**Student:** I have two silicon wafers, (100) and (111), oxidized together for 3600 s in steam at 800 °C and 10 atm. These readings were made up for the exercise, with independent standard errors:

x₁₀₀ = 217 ± 2 nm
x₁₁₁ = 335 ± 2 nm
B = 233 ± 12 nm²/s

Here x is the oxide thickness and B the parabolic rate constant. How much more reactive is a bond on (111)? I'd just divide the thicknesses.

**Lecturer:** That mixes transport with reaction. Take growth from bare silicon, with B the same on both faces and k the linear rate constant: dt/dx = 1/k + 2x/B. Integration gives t = x/k + x²/B, so

1/k = u, with u = t/x − x/B.

The data yield k₁₀₀ = 0.0639 nm/s and k₁₁₁ = 0.107 nm/s. Their ratio is r = u₁₀₀/u₁₁₁ = 1.68.

**Student:** Then (111) simply has more bonds.

**Lecturer:** Count them on ideal, unreconstructed cuts, with cubic lattice constant a. On (100), each surface atom occupies a²/2 and has two bonds pointing outward: n₁₀₀ = 4/a². On (111), each occupies √3a²/4. Cut the crystal through the bonds perpendicular to the face, so that each atom has one bond outward: n₁₁₁ = 4/(√3a²). Thus n₁₁₁/n₁₀₀ = 1/√3. The (111) face has fewer.

**Student:** So fewer bonds, yet faster growth?

**Lecturer:** Yes, so each must react faster. Let k = Cns, where s is the reactivity per available bond and C is common to both faces. Then

S = s₁₁₁/s₁₀₀ = r n₁₀₀/n₁₁₁ = √3 r = 2.91.

**Student:** Is S a ratio of steric factors?

**Lecturer:** The data give S alone. If s is a steric factor times an intrinsic rate constant equal on both faces, that constant cancels and S is the ratio of steric factors. That equality is a premise, not an inference from these readings.

**Student:** And the errors? B is shared, so surely its error cancels.

**Lecturer:** In part. Differentiate ln S = ln √3 + ln u₁₀₀ − ln u₁₁₁ at fixed t:

δS/S = −g₁₀₀ δx₁₀₀ + g₁₁₁ δx₁₁₁ + g_B δB,

where, for each face, g = (t/x² + 1/B)/u, and

g_B = (x₁₀₀/u₁₀₀ − x₁₁₁/u₁₁₁)/B².

The two terms in g_B have opposite signs, but they differ in size. For independent errors, to first order,

(σ_S/S)² = (g₁₀₀σ_x)² + (g₁₁₁σ_x)² + (g_Bσ_B)².

The three relative contributions, before squaring, have magnitudes 0.010, 0.0078 and 0.0049. The (100) thickness contributes most. Hence σ_S = 0.04, and

S = 2.91 ± 0.04.

**Student:** Would my shortcut have mattered?

**Lecturer:** It replaces r by x₁₁₁/x₁₀₀ and gives S = 2.67. That is more than two standard errors too low. Put the inferred k values back into the growth law, and both thickness readings return.

The plot below uses the same growth law to show what your shortcut, √3 x₁₁₁/x₁₀₀, would give at other oxidation times, with B = 233 nm²/s and both inferred k values held fixed. For short times, where reaction controls growth, it approaches S = 2.91. For long times it falls towards √3, because transport, which is the same on both faces, takes over and the thickness ratio tends to 1.

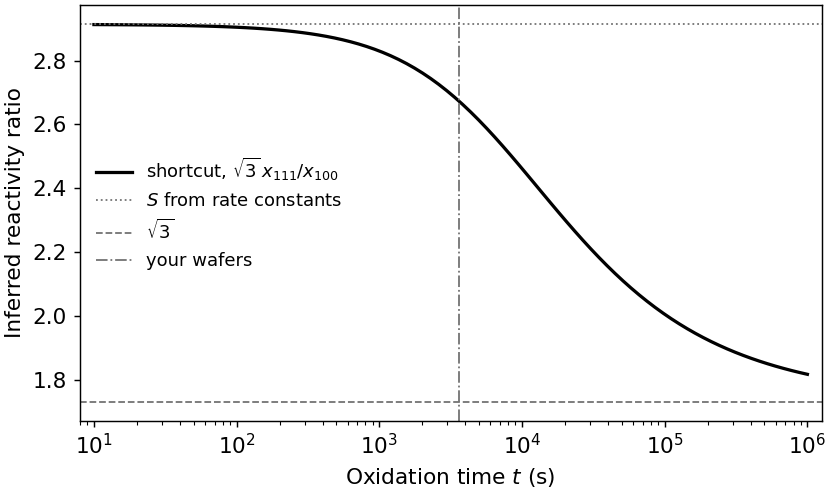

